\section*{Question: how much tin can a hydrogen-cleaned mirror take?}

A Mo/Si witness mirror lies below a long, straight hot filament that sends atomic hydrogen onto it. Tin also arrives, evenly over the surface. The filament hangs 10 mm above the mirror, and the mirror reaches 20 mm to either side of the line directly below the filament.

I have two readings. With the tin supply off, a closed tin film directly below the filament lost 2.4 nm in 7200 s and stayed closed. With the filament off, a tin film on the mirror gained 2.7 nm in 36000 s.

Hydrogen removes tin as SnH$_4$. At what tin flux does the mirror turn from clean to dirty, and is mine on the clean side over its full width?

\section*{Answer}

The surface stays clean where the tin flux $F$ is below $hG/4$. Here $G$ is the flux of incident H atoms, and $h$ is the fraction of them that leaves for good inside SnH$_4$. In the model below, your mirror is clean out to 18.6 mm from the centre line and dirty beyond. Raising the filament to 20 mm brings the edge below the threshold, though not to a bare surface. The following problems build this up.

Conventions: all fluxes count atoms per area and time, and $F$ counts the tin atoms that stick. ``Clean'' means that the amount of tin settles at a finite steady value; ``dirty'' means that it grows past every bound. The Mo/Si surface itself neither loses atoms nor stores hydrogen, and $0<h\le 1$.

\subsection*{Problem 1: from hydrogen atoms to tin atoms}

A closed tin film receives the H flux $G$. A fraction $h$ of the atoms leaves in SnH$_4$, and the rest leaves as H$_2$. The amount of hydrogen on the surface is steady. Find the flux $E$ of tin atoms removed.

\paragraph{Solution.} Let $E$ be the flux of departing SnH$_4$ molecules and $B$ that of departing H$_2$ molecules. Each SnH$_4$ carries one tin atom, so $E$ is also the flux of removed tin. Counting hydrogen gives
\begin{equation}
4E+2B=G, \qquad 4E=hG .
\end{equation}
The second equation is the definition of $h$. Hence
\begin{equation}
E=\frac{hG}{4}, \qquad B=\frac{(1-h)G}{2}.
\end{equation}
The factor 1/4 belongs to this definition of $h$. If an efficiency $p$ is instead defined as tin atoms removed per incident H atom, then $p=h/4$ and the same removal flux reads $E=pG$, without a further division by four. Since $h\le 1$, it follows that $p\le 1/4$.

\subsection*{Problem 2: a closed film under both fluxes}

A closed film of thickness $s$ contains $N$ tin atoms per volume. Find how $s$ changes when tin arrives at flux $F$ while hydrogen removes it. Then let the filament run for a fraction $f$ of each cycle while the tin supply stays on, and find the condition for the film to thin over a cycle.

\paragraph{Solution.} The film holds $Ns$ tin atoms per area. Arrival adds $F$ and etching takes away $E$, so
\begin{equation}
N\frac{ds}{dt}=F-\frac{hG}{4}.
\end{equation}
For constant fluxes the thickness follows a straight line in time:
\begin{equation}
s(t)=s(0)+\frac{1}{N}\left(F-\frac{hG}{4}\right)t .
\end{equation}
The film grows at the difference of the fluxes if $F>hG/4$ and thins if $F<hG/4$. The threshold flux is therefore
\begin{equation}
F_c=\frac{hG}{4}.
\end{equation}

Two readings of a closed film fix the ratio of $F$ to $F_c$. With the tin off, the film thins at the speed $v_-=F_c/N$. With the filament off, it thickens at the speed $v_+=F/N$. If both films have the same $N$, the ratio, called the load $y$ from here on, is
\begin{equation}
y=\frac{F}{F_c}=\frac{4F}{hG}=\frac{v_+}{v_-}.
\end{equation}
Neither $h$, $G$ nor $N$ has to be known separately to find $y$.

With the filament on for a fraction $f$ of a cycle of length $T$, the closed film gains $FT$ atoms per area and loses $fF_cT$. It thins over the cycle if
\begin{equation}
f>y .
\end{equation}

\subsection*{Problem 3: what remains below the threshold}

On a surface that is nearly bare, some H atoms land where there is no tin. Divide the surface into $\sigma$ sites per area, and let $n$ be the number of tin atoms stacked on a site. Arrivals and removals are independent random events, tin does not move between sites, and hydrogen landing on a bare site removes nothing. Find the steady distribution of $n$, the covered fraction and the mean stack height.

\paragraph{Solution.} Tin reaches each site at the rate $a=F/\sigma$. A site that holds tin loses an atom at the rate $e=hG/(4\sigma)$. With $P_n$ the probability of finding $n$ atoms on a site,
\begin{align}
\frac{dP_0}{dt}&=eP_1-aP_0,\\
\frac{dP_n}{dt}&=aP_{n-1}+eP_{n+1}-(a+e)P_n \qquad (n\ge 1).
\end{align}
In the steady state the first line gives $eP_1=aP_0$. Inserting this into the second line for $n=1$ gives $eP_2=aP_1$, and repeating the step gives
\begin{equation}
eP_{n+1}=aP_n, \qquad P_n=P_0\,y^n, \qquad y=\frac{a}{e}=\frac{4F}{hG}.
\end{equation}
The probabilities add up to 1 if the geometric series converges, which requires $y<1$. Then
\begin{equation}
P_n=(1-y)\,y^n .
\end{equation}
The covered fraction $\theta$ and the mean stack height follow by summation:
\begin{equation}
\theta=1-P_0=y, \qquad \langle n\rangle=\sum_{n=0}^{\infty}nP_n=\frac{y}{1-y}.
\end{equation}

A clean surface in this sense still carries tin. The covered fraction adjusts itself until removal from the covered part, $\theta F_c$, equals the arriving flux $F$. As $y$ approaches 1 from below, the mean stack height diverges.

This turns a tolerance into a flux limit. If a mean height of at most $m$ atoms per site is allowed, then $y/(1-y)\le m$, so
\begin{equation}
F\le \frac{m}{1+m}\,\frac{hG}{4}.
\end{equation}
For $m=1$ the permitted tin flux is half the threshold flux.

\subsection*{Problem 4: at and above the threshold}

Use the same sites to show that the surface is dirty for $y\ge 1$, and find the growth rate after a long time.

\paragraph{Solution.} Every arrival raises $n$ by one, and every removal lowers it by one. Removal needs an occupied site, so the mean obeys
\begin{equation}
\frac{d\langle n\rangle}{dt}=a-e\,(1-P_0).
\end{equation}
Multiplication by $\sigma$ gives the growth of the tin content per area:
\begin{equation}
\sigma\frac{d\langle n\rangle}{dt}=F-\frac{hG}{4}\,(1-P_0).
\end{equation}

For $y\ge 1$ the series in Problem 3 diverges, so there is no normalisable steady state. Each value of $n$ can be reached from every other, and the rates are bounded. For such a Markov chain, the absence of a normalisable steady state implies $P_n(t)\to 0$ for each fixed $n$. The probability of finding fewer than $M$ atoms on a site is a finite sum of such terms and also tends to zero, whatever $M$ is. Therefore $\langle n\rangle$ passes every bound, and the surface is dirty.

In particular $P_0\to 0$, so the film closes and the growth rate tends to
\begin{equation}
\sigma\frac{d\langle n\rangle}{dt}\to F-\frac{hG}{4}.
\end{equation}
At $y=1$ this limiting rate is zero, yet the tin content still passes every bound. The condition for a clean surface is thus the strict inequality
\begin{equation}
F<\frac{hG}{4}.
\end{equation}

\subsection*{Problem 5: the border of the clean strip}

A long, thin filament at height $d$ emits $Q$ hydrogen atoms per length and time. Its surface emits by the cosine law, and the atoms fly to the mirror without collisions. Atoms that leave the mirror do not return. Find $G$ at the lateral distance $x$ from the centre line, and the border of the clean strip for uniform $F$ and $h$.

\paragraph{Solution.} Let $\chi$ be the angle between the direction of flight and the filament axis. The projected area of a thin cylinder is proportional to $\sin\chi$, and so is its emission per solid angle. The normalisation is
\begin{equation}
\int \sin\chi\,d\Omega=2\pi\int_0^{\pi}\sin^2\chi\,d\chi=\pi^2 .
\end{equation}
A filament element $dz$ therefore emits $Q\,dz\,\sin\chi/\pi^2$ atoms per time and solid angle.

Put $\rho^2=x^2+d^2$ and let $z$ be the position of the element along the filament, measured from the point nearest to the mirror point considered. The distance is $r=\sqrt{\rho^2+z^2}$, with $\sin\chi=\rho/r$. The cosine of the angle of incidence on the mirror is $d/r$. Adding all elements gives
\begin{equation}
G(x)=\frac{Q}{\pi^2}\int_{-\infty}^{\infty}\frac{\rho\,d}{(\rho^2+z^2)^2}\,dz
=\frac{Q}{\pi^2}\,\rho\,d\,\frac{\pi}{2\rho^3}
=\frac{Q\,d}{2\pi(x^2+d^2)} .
\end{equation}
Integrated over all $x$, this gives $Q/2$: half of the atoms fly downwards. Directly below the filament the flux is
\begin{equation}
G_0=\frac{Q}{2\pi d}, \qquad G(x)=\frac{G_0}{1+x^2/d^2}.
\end{equation}

Let $y_0=4F/(hG_0)$ be the load at the centre. The local load is $y(x)=y_0(1+x^2/d^2)$, and it equals 1 at
\begin{equation}
x_c=d\sqrt{\frac{1}{y_0}-1} \qquad (y_0<1).
\end{equation}
The mirror is clean for $|x|<x_c$ and dirty for $|x|\ge x_c$. For $y_0\ge 1$ no part of it is clean.

\subsection*{Problem 6: the best filament height}

The mirror extends to $|x|=w$. With $Q$, $F$ and $h$ fixed, find the height that gives the edge the most hydrogen, and the smallest $Q$ that can keep the whole mirror clean.

\paragraph{Solution.} The flux $G(x)$ falls with $|x|$, so the edge has the highest load. Its dependence on height follows from
\begin{equation}
\frac{\partial G(w)}{\partial d}=\frac{Q}{2\pi}\,\frac{w^2-d^2}{(w^2+d^2)^2}.
\end{equation}
The derivative is positive for $d<w$ and negative for $d>w$. The maximum lies at $d=w$, where
\begin{equation}
G(w)=\frac{Q}{4\pi w}.
\end{equation}
The condition $F<hG(w)/4$ then becomes
\begin{equation}
Q>\frac{16\pi wF}{h}.
\end{equation}
At every other height the edge receives less hydrogen, so a smaller $Q$ cannot keep the full width clean. If the edge may carry a mean of at most $m$ atoms per site, Problem 3 raises the demand to
\begin{equation}
Q\ge\frac{16\pi wF}{h}\,\frac{1+m}{m}.
\end{equation}

\subsection*{Problem 7: the Mo/Si witness mirror}

Apply the results to the two readings. Find the clean strip, the growth at the edge, and the effect of raising the filament to $d=w$. Then find the emission needed for a mean of one tin atom per site at the edge.

\paragraph{Solution.} \emph{Load at the centre.} The two film speeds give
\begin{equation}
y_0=\frac{v_+}{v_-},
\end{equation}
which is 0.225. The centre is below the threshold. Its covered fraction is the same number, and its mean stack height is 0.290 atoms per site.

\emph{Clean strip.} With $d=$ 10 mm, the border lies at $x_c=$ 18.6 mm. The mirror reaches 20 mm, so a strip along each edge is dirty. At the edge itself the load is 1.12.

\emph{Growth at the edge.} Once the film there has closed, it grows at the difference between the deposition speed and the local etching speed:
\begin{equation}
\frac{ds}{dt}=v_+-\frac{v_-}{1+w^2/d^2}.
\end{equation}
In 36000 s this adds 0.300 nm.

\emph{Raised filament.} Keep $Q$, $F$ and $h$ unchanged and set $d=w$. The edge load becomes
\begin{equation}
y(w)=y_0\,\frac{2w}{d_{\mathrm{old}}\,},
\end{equation}
where the factor after $y_0$ is the ratio of the old centre flux, $Q/(2\pi d_{\mathrm{old}})$, to the new edge flux, $Q/(4\pi w)$, and must be evaluated with the old height $d_{\mathrm{old}}$. The result is 0.900, below 1, so the full width is clean. The edge nevertheless keeps a mean of 9 tin atoms per site. If a closed film is already present at the edge, it thins over a cycle if the filament runs for more than the fraction 0.900 of the time.

The lateral distance $x$ runs from the centre line to the mirror edge in the plot of the local load $y(x)$, drawn for filament heights of 10 mm and 20 mm with $Q$, $F$ and $h$ held fixed. At the original height the load is lower at the centre but crosses the threshold $y=1$ at $x_c$, before the edge. With the raised filament the load is higher at the centre but stays below the threshold over the full width.

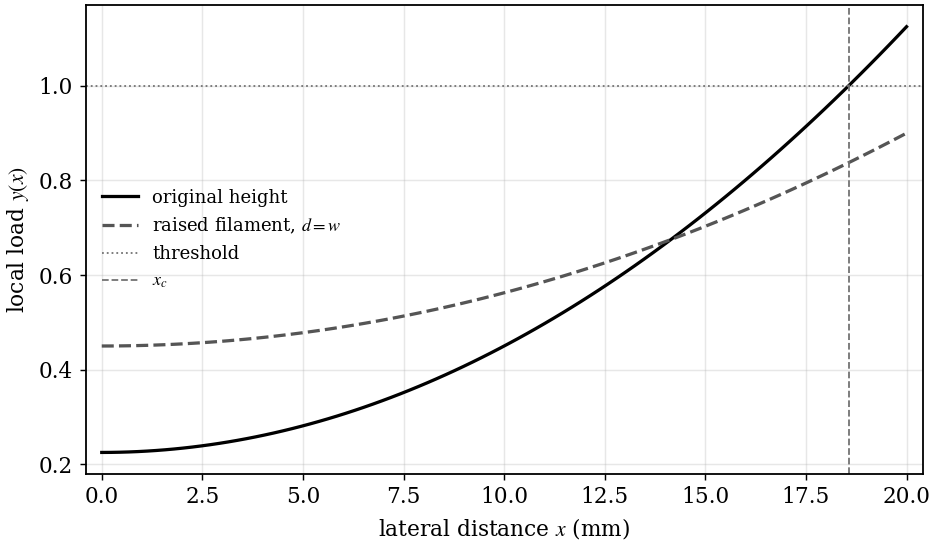

\emph{Atomic fluxes.} These need two more numbers. Take an assumed density of 4 × 10²² tin atoms per cm$^3$ for the model film and an assumed emission of 10¹⁷ H atoms per cm of filament per second. At the original height, the centre then has

\begin{itemize}
\item the H flux $G_0=$ 1.59 × 10¹⁶ cm$^{-2}$ s$^{-1}$;
\item the threshold tin flux $F_c=Nv_-=$ 1.33 × 10¹² cm$^{-2}$ s$^{-1}$;
\item the removal efficiency $h=4F_c/G_0=$ 3.35 × 10⁻⁴.
\end{itemize}

The arriving tin flux is $F=Nv_+=$ 3.00 × 10¹¹ cm$^{-2}$ s$^{-1}$. At the edge, the threshold is 2.67 × 10¹¹ cm$^{-2}$ s$^{-1}$ before the filament is raised and 3.33 × 10¹¹ cm$^{-2}$ s$^{-1}$ afterwards. The arriving flux lies between these two values, which is why the move changes the edge from dirty to clean. These fluxes and $h$ belong to the model with its assumed density and emission; the loads and the border $x_c$ do not depend on either number.

\emph{Emission for a thinner residue.} For $m=1$ at the edge, with the filament at $d=w$ and $h$ independent of $G$, Problem 6 gives
\begin{equation}
Q=\frac{32\pi wF}{h},
\end{equation}
or 1.80 × 10¹⁷ H atoms per cm per second. This is 1.80 times the assumed emission. The edge then works at half its threshold flux, with half of its sites covered.